Appendix: Overlay and linewidth errors in the spaces of double-patterned gate lines

Geometry and conventions

Parallel polysilicon gate lines are made in line tone by two litho-etch passes. Each pass defines every second line, and the polysilicon between the lines is removed. The coordinate x runs across the lines. The final pitch p is the nominal distance between the centres of neighbouring lines, so each pass alone has the pitch 2p. In the case treated here p = 80 nm, and each pass has a pitch of 160 nm.

The lines of the first pass have width w₁ and centres at x = 0, 2p, 4p and so on. The lines of the second pass have width w₂ and centres at x = p + d, 3p + d and so on. The overlay error d is the displacement of the second pattern relative to the first, positive towards +x. Within one measured cell d, w₁ and w₂ are constant, and each line is symmetric about its centre. From cell to cell all three vary.

Two kinds of gap alternate along x. Gap A reaches from a first-pass line to the second-pass line on its right. Gap B reaches from that second-pass line to the next first-pass line. The errors are taken to be bounded so that both gaps stay open.

The widths are written as w₁ = W₁ + e₁ and w₂ = W₂ + e₂, where W₁ and W₂ are the mean widths. The errors d, e₁ and e₂ have zero mean, are mutually independent and have standard deviations σ_d, σ₁ and σ₂. E[...] denotes the mean over cells. The common mean of the gaps is m = E[A + B]/2, and the pooled variance counts gaps of both kinds equally:

V = ½ E[(A − m)²] + ½ E[(B − m)²].   (1)

The numerical model uses assumed mean widths W₁ = W₂ = 30 nm and assumed standard deviations σ_d = 3 nm, σ₁ = 1.5 nm and σ₂ = 2 nm. The numbers below are results of this model.

A wrong attempt

The derivation in this section is wrong, and its result for the pooled variance is false.

Without overlay error, both gaps have the width

s = p − (w₁ + w₂)/2.   (2)

A displacement d of the second pattern widens gap A by d and narrows gap B by d. Neighbouring gaps therefore come to differ by 2d. The overlay contribution to a gap is thus 2d, with a plus sign for A and a minus sign for B:

A = s + 2d,   B = s − 2d.   (3, wrong)

The mean of both gaps is m = p − (W₁ + W₂)/2. The deviations from it are ±2d − (e₁ + e₂)/2. Since the errors are independent, their variances add with the squares of their coefficients:

V = 4σ_d² + (σ₁² + σ₂²)/4.   (4, wrong)

With the model's values this gives a pooled standard deviation of 6.13 nm.

The symptom

Equations (3) contradict the sentence that led to them. Subtracting them gives A − B = 4d, whereas the displacement was said to make neighbouring gaps differ by 2d.

The closing of a gap shows the same fault. By (3), gap B vanishes at d = s/2, so the second-pass line should then touch the first-pass line on its right. At d = 0 the facing edges of these two lines are a distance s apart. Moving one line by s/2 while the other stays in place leaves a distance s/2 between them. Contact requires d = s.

At the mean widths of the model, s = 50 nm. A displacement of 25 nm would close gap B according to (3), but the edge positions leave a gap of 25 nm.

The sum over one full period does not reveal the slip. Equations (3) give A + B + w₁ + w₂ = 2p, as they should, because the overlay terms cancel in the sum whatever their common coefficient. A test has to involve a single gap or the difference of two gaps.

The faulty line

The faulty line is "The overlay contribution to a gap is thus 2d". The quantity 2d is the difference between neighbouring gaps. It is made up of a gain d in one gap and a loss d in the other. Assigning the whole difference to each gap counts the displacement twice. The preceding statements, that A grows by d and B shrinks by d, are correct and already contain the right coefficients.

The mended derivation

Each gap is the distance between two facing edges. Gap A begins at the right edge of the first-pass line centred at 0, which lies at x = w₁/2. It ends at the left edge of the second-pass line, at x = p + d − w₂/2. Hence

A = (p + d − w₂/2) − w₁/2 = p + d − (w₁ + w₂)/2.   (5)

Gap B begins at the right edge of the same second-pass line, at x = p + d + w₂/2. It ends at the left edge of the first-pass line centred at 2p, at x = 2p − w₁/2. Hence

B = (2p − w₁/2) − (p + d + w₂/2) = p − d − (w₁ + w₂)/2.   (6)

The half-sum and the half-difference separate the two sources of error:

(A + B)/2 = p − (w₁ + w₂)/2,   (A − B)/2 = d.   (7)

The half-sum contains the widths and no overlay. The half-difference contains the overlay and no widths.

Since d has zero mean, both gaps have the mean m = p − (W₁ + W₂)/2. With the abbreviation u = −(e₁ + e₂)/2, the deviations are

A − m = u + d,   B − m = u − d.   (8)

The average of their squares is

½(u + d)² + ½(u − d)² = u² + d².   (9)

The mixed terms +ud and −ud cancel between the two kinds of gap. Taking the mean over cells gives V = E[u²] + E[d²]. For independent width errors E[e₁e₂] = 0, so E[u²] = (σ₁² + σ₂²)/4, and

V = σ_d² + (σ₁² + σ₂²)/4.   (10)

The coefficient of σ_d² is 1 because an overlay error d changes each gap by d in magnitude. The coefficient of each width variance is 1/4 because a line that widens by e moves each of its edges outwards by e/2, and each gap is bounded by one edge from each pass.

Where the factor of four belongs

By (7), the difference of neighbouring gaps is A − B = 2d. Its variance is

var(A − B) = 4σ_d².   (11)

This is the term that the wrong attempt placed in the variance of the gaps themselves. In the model the difference A − B has a standard deviation of 6 nm, and half of it recovers σ_d = 3 nm.

Equation (11) agrees with (10) once the covariance of the two gaps is included. From (8),

cov(A, B) = E[(u + d)(u − d)] = (σ₁² + σ₂²)/4 − σ_d².   (12)

With independent errors each gap has the variance V, so var(A − B) = V + V − 2 cov(A, B) = 4σ_d². In the model the covariance is negative, and the correlation coefficient of neighbouring gaps is −0.704. Treating the two gaps as independent would therefore give a wrong variance for their difference.

What the premises do

The cancellation in (9) holds cell by cell. A correlation between d and the widths therefore leaves the pooled variance unchanged. It does change the separate variances: var(A) becomes V − cov(d, w₁ + w₂), and var(B) becomes V + cov(d, w₁ + w₂).

A correlation between the two widths does enter the pooled variance. It adds cov(w₁, w₂)/2 to (10). If both passes share the same width error, e₁ = e₂, with standard deviation σ₁, the width term is σ₁² instead of the σ₁²/2 that independent errors of equal size would give.

A mean overlay error d₀ shifts the mean of A to m + d₀ and that of B to m − d₀, while their common mean stays m. The pooled variance then contains E[d²] = σ_d² + d₀² in place of σ_d².

In line tone the gate widths are w₁ and w₂ themselves and contain no d. In trench tone, w₁ and w₂ are the widths of trenches, and the material left between them forms the lines. The edge positions are unchanged, so (5) and (6) then give the linewidths, and (10) gives their pooled variance. Overlay is converted into linewidth error in trench tone and into space error in line tone.

The size of the error

First consider one cell with the mean linewidths and a displacement d = 3 nm. The table lists its gaps in nm.

Quantity | Mended | Wrong
Gap A | 53 | 56
Gap B | 47 | 44
A − B | 6 | 12

Over many cells the width errors contribute (σ₁² + σ₂²)/4 = 1.56 nm² in both derivations. The overlay contributes 9 nm² in the mended derivation and 36 nm² in the wrong one. The pooled results are:

Mended: V = 10.6 nm², standard deviation 3.25 nm.
Wrong: V = 37.6 nm², standard deviation 6.13 nm.

The slip adds 3σ_d² = 27 nm² to the variance. It raises the standard deviation by 2.88 nm, a factor of 1.89. This factor is below two because the width term is not inflated: with Q = (σ₁² + σ₂²)/4, the wrong variance equals V + 3(V − Q), which is smaller than four times V for Q > 0.

The slip also distorts an overlay budget. Let the pooled standard deviation of the spaces be limited to an assumed value σ_T = 4 nm. Solving (10) for the largest permitted overlay error gives

σ_d,max = √[σ_T² − (σ₁² + σ₂²)/4] = 3.80 nm.   (13)

The wrong variance (4) gives half of this, 1.90 nm. The model's overlay error of 3 nm meets the limit from (13), but the wrong attempt would reject it. For given width errors, the slip demands an overlay twice as tight as the spaces require.

The wrong curve reaches the limit σ_T = 4 nm at half the overlay error at which the mended curve reaches it. The curves show the pooled standard deviation √V from (4) and (10) against σ_d, with σ₁ = 1.5 nm and σ₂ = 2 nm held fixed. At the model's σ_d = 3 nm, the mended curve lies below the limit and the wrong one above it.

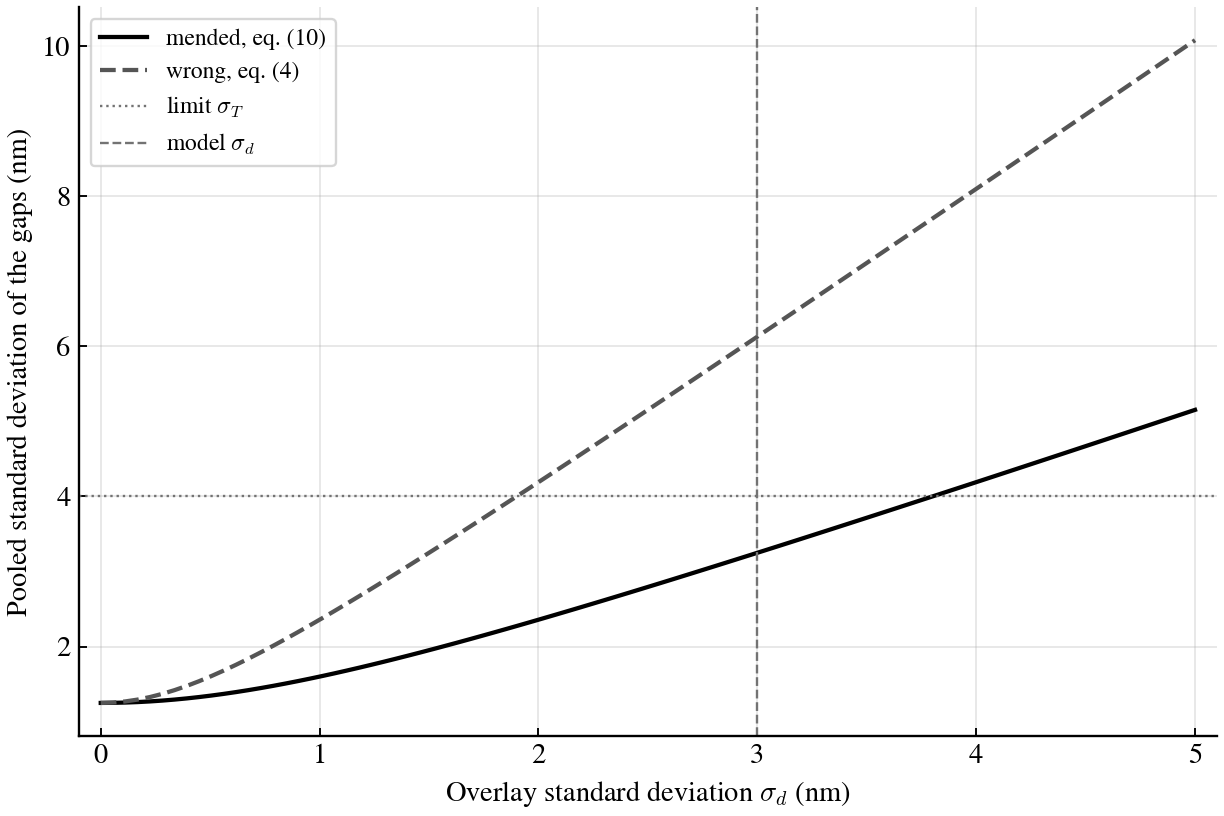

